\section*{Direction of a grain boundary that follows a two-facet groove}

\paragraph{Conventions.} The crystal grows upward into its melt. The drawing plane is perpendicular to the groove line, with $x$ to the right and $y$ vertically up, and both axes are fixed in the crystal. The left facet belongs to grain 1 and slopes down into the groove at the angle $a_1$ to the horizontal. The right facet belongs to grain 2 and slopes down into the groove at the angle $a_2$. Both angles lie between $0$ and $\pi/2$. The normal growth speeds $v_1$ and $v_2$ are positive. The facets are flat and meet in a sharp root, where the grain boundary ends. Boundary that has already formed in the solid does not migrate. The tilt $\phi$ of the boundary is measured from the vertical, positive to the right in the direction of growth.

\subsection*{Comment 1, on ``each facet advances along its normal''}

\textbf{Problem.} The root is at the origin at time $t=0$. Write the equations of the two facet lines at time $t$ for constant normal speeds.

\textbf{Solution.} The left facet falls toward the right, so its slope is $-\tan a_1$. The right facet rises toward the right with slope $\tan a_2$. The unit normals that point into the melt are therefore
\begin{equation}
\mathbf n_1=(\sin a_1,\ \cos a_1),\qquad
\mathbf n_2=(-\sin a_2,\ \cos a_2).
\end{equation}
Each normal leans toward the other side of the groove. A line that moves along its normal at speed $v_i$ is displaced by $v_i t$ from its first position, which passed through the origin. Hence
\begin{equation}
x\sin a_1+y\cos a_1=v_1t,\qquad
-x\sin a_2+y\cos a_2=v_2t .
\end{equation}
The signs of the two $x$ terms differ because the facets face each other.

\subsection*{Comment 2, on ``the root moves with the facets''}

\textbf{Problem.} Find the velocity $\mathbf u=(u_x,u_y)$ of the root. Show when it equals the vector sum $v_1\mathbf n_1+v_2\mathbf n_2$.

\textbf{Solution.} The root lies on both lines at every time, so its position is $\mathbf u t$ with
\begin{equation}
\mathbf u\cdot\mathbf n_1=v_1,\qquad \mathbf u\cdot\mathbf n_2=v_2 .
\end{equation}
The determinant of this linear system is
\begin{equation}
\sin a_1\cos a_2+\cos a_1\sin a_2=\sin(a_1+a_2),
\end{equation}
which is positive because $0<a_1+a_2<\pi$. Cramer's rule gives
\begin{equation}
u_x=\frac{v_1\cos a_2-v_2\cos a_1}{\sin(a_1+a_2)},\qquad
u_y=\frac{v_1\sin a_2+v_2\sin a_1}{\sin(a_1+a_2)} .
\end{equation}
The vector sum is a different quantity. Since $\mathbf n_1\cdot\mathbf n_2=\cos(a_1+a_2)$, its component along $\mathbf n_1$ is
\begin{equation}
(v_1\mathbf n_1+v_2\mathbf n_2)\cdot\mathbf n_1=v_1+v_2\cos(a_1+a_2).
\end{equation}
The root needs the component $v_1$. With $v_2>0$ this requires $a_1+a_2=\pi/2$, and the component along $\mathbf n_2$ leads to the same condition. The vector sum is thus the root velocity if and only if the facets are perpendicular. The speeds $v_i$ are projections of $\mathbf u$, and projections on oblique directions do not add up to the vector.

\subsection*{Comment 3, on ``the boundary follows the groove''}

\textbf{Problem.} Obtain the boundary direction from the root velocity, and state what changes when the crystal is pulled down through a furnace at speed $V$.

\textbf{Solution.} Solid added on the left facet continues grain 1, and solid added on the right facet continues grain 2. The point that separates the two additions is the root. Without later migration, the boundary is the set of all earlier root positions in the crystal. Its tangent is parallel to $\mathbf u$, and $u_y>0$, so
\begin{equation}
\boxed{\;\tan\phi=\frac{u_x}{u_y}
=\frac{v_1\cos a_2-v_2\cos a_1}{v_1\sin a_2+v_2\sin a_1}\;}
\end{equation}
The factor $\sin(a_1+a_2)$ has cancelled.

In the furnace frame the root velocity is $(u_x,\ u_y-V)$. When the root stays at constant height in the furnace, $u_y=V$, and the root moves purely sideways there at the speed
\begin{equation}
u_x=V\tan\phi .
\end{equation}
The boundary is nevertheless inclined at $\phi$ and not horizontal, because it is recorded in the crystal, which moves down while the root moves sideways.

If the speeds vary in time at fixed facet angles, the products $v_it$ in the line equations become time integrals of $v_i$. Differentiation restores the two conditions on $\mathbf u$ at each instant. The boxed formula then gives the local slope $dx/dy$ of a curved boundary.

\subsection*{Comment 4, on ``the boundary bisects the groove''}

\textbf{Problem.} Find the speeds for which the boundary bisects the groove, and express the deviation from the bisector for other speeds.

\textbf{Solution.} Seen from the root, the left wall lies at the angle $-(\pi/2-a_1)$ from the vertical and the right wall at $\pi/2-a_2$. The bisector lies at their mean. Define
\begin{equation}
\beta=\frac{a_1-a_2}{2},\qquad \sigma=\frac{a_1+a_2}{2}.
\end{equation}
The bisector is then tilted right by $\beta$. Take the unit vector $\mathbf b=(\sin\beta,\cos\beta)$ along it and $\mathbf c=(\cos\beta,-\sin\beta)$ at a right angle to it, toward the right. The normals lean by $a_1=\beta+\sigma$ and $-a_2=\beta-\sigma$ from the vertical, so
\begin{equation}
\mathbf n_1=\cos\sigma\,\mathbf b+\sin\sigma\,\mathbf c,\qquad
\mathbf n_2=\cos\sigma\,\mathbf b-\sin\sigma\,\mathbf c .
\end{equation}
The sum and the difference of the two conditions on $\mathbf u$ give its components
\begin{equation}
u_b=\frac{v_1+v_2}{2\cos\sigma},\qquad
u_c=\frac{v_1-v_2}{2\sin\sigma}.
\end{equation}
With $\psi$ the angle from the bisector to the boundary, positive to the right,
\begin{equation}
\phi=\beta+\psi,\qquad
\tan\psi=\frac{v_1-v_2}{v_1+v_2}\,\cot\sigma .
\end{equation}
The boundary bisects the groove if and only if $v_1=v_2$. At equal speeds it is vertical only for $a_1=a_2$. For $a_1>a_2$ it leans right, so the grain with the steeper facet widens. The formula separates two causes of tilt: $\beta$ comes from the facet angles alone, and $\psi$ vanishes unless the speeds differ.

\subsection*{Comment 5, on ``the faster facet wins''}

\textbf{Problem.} Show how $\phi$ depends on the ratio $r=v_1/v_2$ at fixed facet angles. Find its limits and the ratio for a vertical boundary.

\textbf{Solution.} Division of numerator and denominator by $v_2$ gives
\begin{equation}
\tan\phi=\frac{r\cos a_2-\cos a_1}{r\sin a_2+\sin a_1},\qquad
\frac{d\tan\phi}{dr}=\frac{\sin(a_1+a_2)}{(r\sin a_2+\sin a_1)^2}>0 .
\end{equation}
An increase of $r$ therefore turns the boundary to the right. The limits are
\begin{equation}
r\to0:\ \tan\phi\to-\cot a_1,\qquad
r\to\infty:\ \tan\phi\to\cot a_2 .
\end{equation}
They correspond to $\phi=-(\pi/2-a_1)$ and $\phi=\pi/2-a_2$, the directions of the two groove walls. When one facet is much slower than the other, the root climbs along the slow facet. For finite positive speeds the boundary direction, continued into the melt, lies strictly between the walls.

The numerator vanishes for
\begin{equation}
\frac{v_1}{\cos a_1}=\frac{v_2}{\cos a_2}.
\end{equation}
At fixed $x$, the line equation of facet $i$ gives $dy/dt=v_i/\cos a_i$. The boundary is vertical when these vertical speeds agree. If $v_1/\cos a_1$ is the larger one, the boundary leans right and grain 1 widens. The comparison that decides which grain widens is thus between vertical speeds, not between normal speeds.

How does the speed ratio turn the boundary from one groove wall toward the other? The plot shows $\phi$ against $r$ at the fixed facet angles $a_1=$ 44.7$^\circ$ and $a_2=$ 34.7$^\circ$, with the directions of the two walls as horizontal lines. The curve rises from the left wall toward the right wall and crosses $\phi=0$ at $r=$ 0.864, where the left facet still has the smaller normal speed.

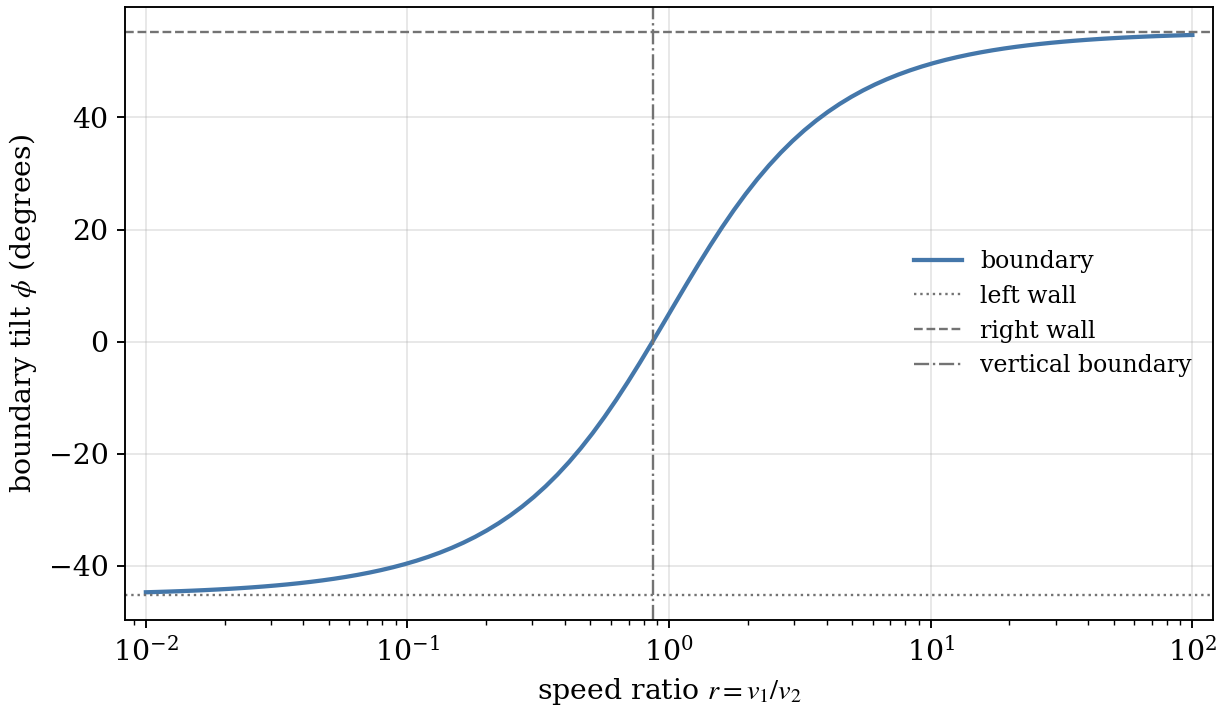

\subsection*{Comment 6, on ``two facets at unequal undercooling''}

\textbf{Problem.} Both facets end at the same root and have the same temperature there. Construct a steady state in which their growth is nevertheless driven by unequal undercoolings.

\textbf{Solution.} Let the melting temperature be uniform. Let the temperature rise upward with a constant gradient $G$ and be independent of $x$. The undercooling is $\delta$ at the root and falls by $G$ per unit height above it.

Let each facet receive its growth steps from one dislocation, which meets the facet at the distance $s_i$ from the root, measured along the facet. This point lies higher than the root by $s_i\sin a_i$. The undercooling at the step source is
\begin{equation}
\Delta T_i=\delta-d_i,\qquad d_i=G s_i\sin a_i .
\end{equation}
The steps sweep the whole facet, so the source sets the normal speed of the entire facet. For the speed we assume the quadratic law
\begin{equation}
v_i=K\,\Delta T_i^2,\qquad \Delta T_i>0,
\end{equation}
with the same assumed constant $K$ on both facets. Unequal $d_i$ then give unequal speeds at a common root temperature, with
\begin{equation}
r=\left(\frac{\Delta T_1}{\Delta T_2}\right)^2 .
\end{equation}
For given source undercoolings, $K$ cancels from the boundary direction.

A steady state also needs constant $s_i$. Let the dislocation lines lie in the drawing plane, parallel to the boundary. The point where such a line meets its facet moves along the line with a velocity $\mathbf w_i$, and it stays on the facet, so $\mathbf w_i\cdot\mathbf n_i=v_i$. The root velocity $\mathbf u$ has the same direction and the same projection $v_i$, which is not zero. Hence $\mathbf w_i=\mathbf u$, and the distance $s_i$ is preserved.

\subsection*{Comment 7, on ``the pull rate fixes the undercooling''}

\textbf{Problem.} The crystal is pulled down at speed $V$ and the root stays at constant height in the furnace. Find $\delta$.

\textbf{Solution.} The condition $u_y=V$ with the quadratic law reads
\begin{equation}
\sin a_2\,(\delta-d_1)^2+\sin a_1\,(\delta-d_2)^2=\frac{V}{K}\sin(a_1+a_2).
\end{equation}
Divide by $\sin a_1+\sin a_2$ and introduce the weights
\begin{equation}
w_1=\frac{\sin a_2}{\sin a_1+\sin a_2},\qquad
w_2=\frac{\sin a_1}{\sin a_1+\sin a_2},\qquad
\bar d=w_1d_1+w_2d_2 .
\end{equation}
Since $w_1+w_2=1$, the weighted sum of squares splits into a mean part and a spread:
\begin{equation}
(\delta-\bar d)^2+w_1w_2(d_1-d_2)^2=Q .
\end{equation}
The right-hand side simplifies through $\sin(a_1+a_2)=2\sin\sigma\cos\sigma$ and $\sin a_1+\sin a_2=2\sin\sigma\cos\beta$ to
\begin{equation}
Q=\frac{V\cos\sigma}{K\cos\beta}.
\end{equation}
The solution is
\begin{equation}
\delta=\bar d+\sqrt{Q-w_1w_2(d_1-d_2)^2}.
\end{equation}
The negative root is excluded: it gives $\delta\le\bar d$, and $\bar d$ does not exceed the larger $d_i$, so at least one source would have no positive undercooling. The positive root is admissible when $\delta$ exceeds both $d_1$ and $d_2$.

\subsection*{Comment 8, on a germanium bicrystal with two $\{111\}$ facets}

\textbf{Problem.} Germanium has the diamond structure (compiled by Toher, 2017), so its lattice is cubic. Start with both grains in the orientation $x\parallel[110]$, $y\parallel[001]$, with the groove line along $[1\bar10]$. Turn the left grain counterclockwise by 10$^\circ$ and the right grain clockwise by 20$^\circ$ about the groove line. The groove is bounded by the $\{111\}$ facet of each grain that faces the other grain. The pull rate is 10 $\mu$m/s and the temperature gradient is 2 K/mm. The model has the assumed constant $K=$ 1 $\mu$m\,s$^{-1}$\,K$^{-2}$ and the assumed source distances $s_1=$ 0.1 mm and $s_2=$ 0.5 mm. Find the boundary direction and the sideways shift after a growth height $H=$ 20 mm.

\textbf{Solution.} \emph{Facet angles.} Before rotation, the normal $[111]$ has the component $\sqrt{2/3}$ along $x$, the component $1/\sqrt3$ along $y$ and none along the groove line. It leans right by $\theta_0$ with
\begin{equation}
\tan\theta_0=\sqrt2 ,
\end{equation}
so $\theta_0=$ 54.7$^\circ$. The normal $[\bar1\bar11]$ leans left by the same angle. Each rotation turns the normal in question toward the vertical. With rotation angles $\omega_1$ and $\omega_2$,
\begin{equation}
a_1=\theta_0-\omega_1,\qquad a_2=\theta_0-\omega_2 .
\end{equation}
This gives $a_1=$ 44.7$^\circ$ and $a_2=$ 34.7$^\circ$.

\emph{Undercoolings.} The sources lie above the root by heights that correspond to $d_1=$ 0.141 K and $d_2=$ 0.570 K. With $Q=$ 7.72 K$^2$, the root undercooling is $\delta=$ 3.15 K. It exceeds both $d_i$, so the solution is admissible. The facets then have these values:

\begin{center}
\begin{tabular}{lcc}
 & left facet & right facet\\ \hline
source undercooling $\Delta T_i$ (K) & 3.01 & 2.58\\
normal speed $v_i$ ($\mu$m/s) & 9.04 & 6.65\\
vertical speed $v_i/\cos a_i$ ($\mu$m/s) & 12.7 & 8.09
\end{tabular}
\end{center}

\emph{Direction.} The boxed formula gives
\begin{equation}
\tan\phi=0.276,\qquad \phi=15.4^\circ .
\end{equation}
The boundary leans right, and the left grain widens. The bisector contributes $\beta=$ 5$^\circ$ and the unequal speeds contribute $\psi=$ 10.4$^\circ$.

\emph{Shift.} In the steady state the boundary is straight, so its sideways shift is
\begin{equation}
X=H\tan\phi ,
\end{equation}
which is 5.51 mm. The facet lines themselves confirm it. After the time $t=H/V=$ 2000 s they cross at
\begin{equation}
x=\frac{t\,(v_1/\cos a_1-v_2/\cos a_2)}{\tan a_1+\tan a_2},
\end{equation}
and this expression yields the same shift.

\emph{Undercooling ratio for a vertical boundary.} At these facet angles, equal vertical speeds and the quadratic law require
\begin{equation}
\frac{\Delta T_1}{\Delta T_2}=\sqrt{\frac{\cos a_1}{\cos a_2}}=0.930.
\end{equation}
The left source would have to be less undercooled than the right one, because the left facet is steeper. In the state computed here the ratio is 1.17, and both contributions to the tilt point to the right. These angles and undercoolings belong to the model bicrystal with the assumed growth law, constant and source distances.